# Dynamic range of a double-dilution line for diethylzinc

**Layout and conventions.** My source gas is diethylzinc (DEZn) in hydrogen, with fixed mole fraction $y$. The source controller meters this mixture at flow $F_s$. The dilution controller adds hydrogen at $F_d$. The two streams mix completely, the injection controller sends $F_i$ of the mixture to the reactor, and the remainder $F_s+F_d-F_i$ goes to the vent. All flows are molar and steady, and no DEZn is lost on the way.

Each controller has turndown $R>1$, meaning the ratio of its largest to its smallest controlled flow. Source and dilution share the full scale $S$; injection has full scale $J$. Hence

$$\frac SR\le F_s,F_d\le S,\qquad \frac JR\le F_i\le J .$$

No controller is shut off. I want the ratio of the largest to the smallest DEZn delivery $n$.

**The case.** Two InP layers need zinc concentrations of 2 × 10¹⁸ and 10¹⁶ cm⁻³, a ratio $K$ = 200. I assume that the zinc concentration is proportional to $n$, with all other growth conditions held fixed, and that the richer layer is calibrated at the largest delivery. The model line has these assumed parameters: $R$ = 10, $y$ = 0.001, $S$ = 10 and $J$ = 2 standard cm³/s. Standard volume refers to an ideal gas at 273.15 K and 101325 Pa.

## First attempt (wrong)

*This attempt contains an error, and its answer is wrong.*

The source stream is diluted by $F_d$, so I write the DEZn fraction after mixing as $yF_s/F_d$. The delivery is then

$$n_\text{wrong}=y\,F_i\,\frac{F_s}{F_d}.$$

It is largest at $F_i=J$, $F_s=S$, $F_d=S/R$, and smallest at $F_i=J/R$, $F_s=S/R$, $F_d=S$:

$$n_\text{wrong}^\text{max}=yJR,\qquad n_\text{wrong}^\text{min}=\frac{yJ}{R^2}.$$

The ratio comes out as $R^3$, here 1000. Since this exceeds $K$, the line appears able to grow both layers.

## The symptom

The injection controller passes at most $J$. Even if it carried undiluted source gas, it could deliver no more than $yJ$, which is 8.92 × 10⁻⁸ mol/s. My largest value is $yJR$, or 8.92 × 10⁻⁷ mol/s. Adding hydrogen has apparently enriched the gas by a factor $R$.

The limit of vanishing dilution shows the same fault. As $F_d\to0$ at fixed $F_s$, the mixture must become source gas with fraction $y$, whereas $yF_s/F_d$ diverges.

## The faulty line

The fault is the fraction $yF_s/F_d$. It divides the DEZn flow by the added hydrogen alone, but a mole fraction has the total flow in its denominator, and the source stream is part of that total.

## Mended derivation

Let $x$ be the DEZn fraction after mixing. DEZn enters the mixing point at $yF_s$ and leaves, through injection and vent together, at $x(F_s+F_d)$. In steady state these are equal, so

$$x=y\,\frac{F_s}{F_s+F_d},\qquad n=xF_i=y\,F_i\,\frac{F_s}{F_s+F_d}.$$

To find the extremes I differentiate the mixing factor:

$$\frac{\partial}{\partial F_s}\frac{F_s}{F_s+F_d}=\frac{F_d}{(F_s+F_d)^2}>0,\qquad
\frac{\partial}{\partial F_d}\frac{F_s}{F_s+F_d}=-\frac{F_s}{(F_s+F_d)^2}<0 .$$

The factor is therefore largest at $F_s=S$, $F_d=S/R$ and smallest at $F_s=S/R$, $F_d=S$:

$$\left.\frac{F_s}{F_s+F_d}\right|_\text{max}=\frac{R}{R+1},\qquad
\left.\frac{F_s}{F_s+F_d}\right|_\text{min}=\frac{1}{R+1}.$$

Mixing contributes a ratio $R$, and injection contributes another $R$:

$$\boxed{\frac{n_\text{max}}{n_\text{min}}
=\frac{yJ\,R/(R+1)}{(yJ/R)\,/(R+1)}=R^2}$$

Direct injection of the source gas through one controller gives $n=yF$, which spans $R$.

Both extremes must also leave a non-negative vent flow. At each of them $F_s+F_d=S(1+1/R)$, so the condition is $J\le S(1+1/R)$, which the model line meets.

This common total suggests a way to run the line. If I hold $F_s+F_d=S(1+1/R)$ while $F_s$ moves from $S/R$ to $S$, then $F_d$ moves from $S$ to $S/R$ and stays within its range. On this path

$$n=\frac{yR}{(R+1)S}\,F_iF_s .$$

The delivery is a product of two independently set flows, each with span $R$. Every value between the two extremes can be reached.

## Size of the error

At equal settings the wrong formula overstates the delivery by

$$\frac{n_\text{wrong}}{n}=1+\frac{F_s}{F_d}.$$

This factor is $1+R$ = 11 at the rich extreme and $1+1/R$ = 1.10 at the lean one. Their quotient is $R$, the surplus factor in the range.

| Extreme | Correct $n$ (mol/s) | Wrong $n$ (mol/s) |
|---|---|---|
| rich | 8.11 × 10⁻⁸ | 8.92 × 10⁻⁷ |
| lean | 8.11 × 10⁻¹⁰ | 8.92 × 10⁻¹⁰ |

With the richer InP layer calibrated at the largest delivery, the lowest zinc concentration follows from the span:

| Calculation | Span | Lowest zinc concentration (cm⁻³) |
|---|---|---|
| direct injection | 10 | 2.00 × 10¹⁷ |
| double dilution, correct | 100 | 2.00 × 10¹⁶ |
| double dilution, wrong | 1000 | 2.00 × 10¹⁵ |

The required 10¹⁶ cm⁻³ lies below what the line can reach, although the wrong formula promised it.

**What the wrong recipe would grow.** For the leaner layer I would have set $F_i=J/R$ and chosen $q=F_s/F_d$ from

$$\frac{yJR}{(yJ/R)\,q}=K\quad\Rightarrow\quad q=\frac{R^2}{K},$$

which is 0.500. The settings $F_d=S$ and $F_s=qS$ lie within range. The true ratio of the two deliveries is then

$$\frac{yJ\,R/(R+1)}{(yJ/R)\,q/(1+q)}=\frac{R^2(1+q)}{(R+1)\,q}=K\,\frac{1+q}{R+1},$$

or 27.3 instead of 200. The leaner layer would receive 7.33 × 10¹⁶ cm⁻³ of zinc, too much by the factor $(R+1)/(1+q)$ = 7.33.

**A line that covers both layers.** The condition $R^2\ge K$ requires $R\ge\sqrt K$ = 14.1. The wrong formula would have asked for $K^{1/3}$ = 5.85.

The correct double-dilution curve reaches the required ratio only at a turndown above that of the model line, whereas the wrong curve reaches it below, and direct injection stays short of it over the whole range shown. Plotted is the span $n_\text{max}/n_\text{min}$ against the turndown $R$ common to all controllers, with the required ratio fixed at $K$ = 200 and the model line marked at $R$ = 10.

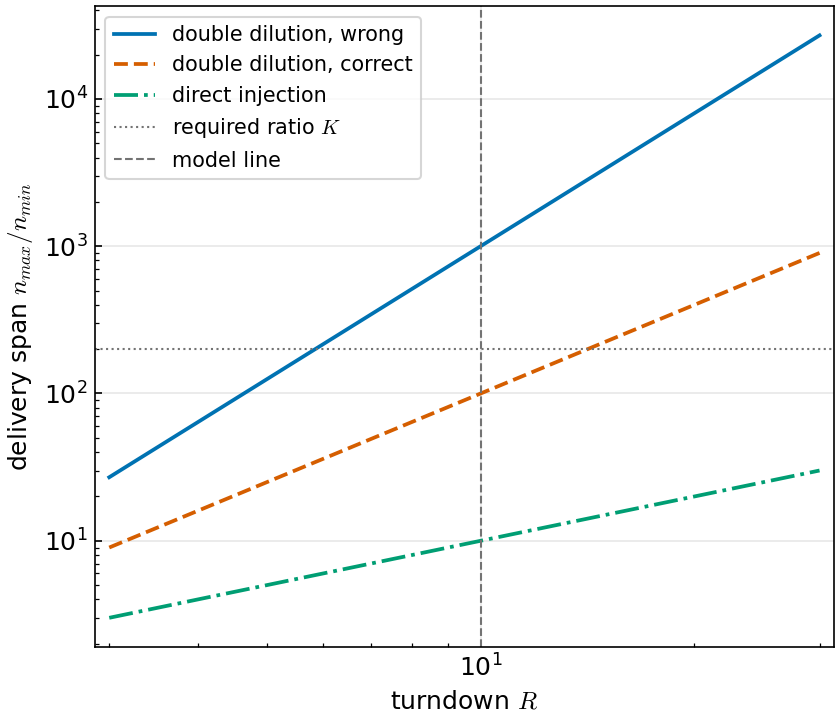

I now assume controllers with turndown $R'$ = 15, keep the full scales, and recalibrate the richer layer at the new rich extreme. On the constant-total path the leaner layer needs $F_iF_s=JS/K$. With $F_i=J/R'$ this gives

$$F_s=\frac{R'S}{K},\qquad F_d=S\left(1+\frac1{R'}\right)-\frac{R'S}{K}.$$

The settings are $F_i$ = 0.133, $F_s$ = 0.750 and $F_d$ = 9.92 standard cm³/s. All three lie within their controlled ranges, and the delivery ratio is the required $K$.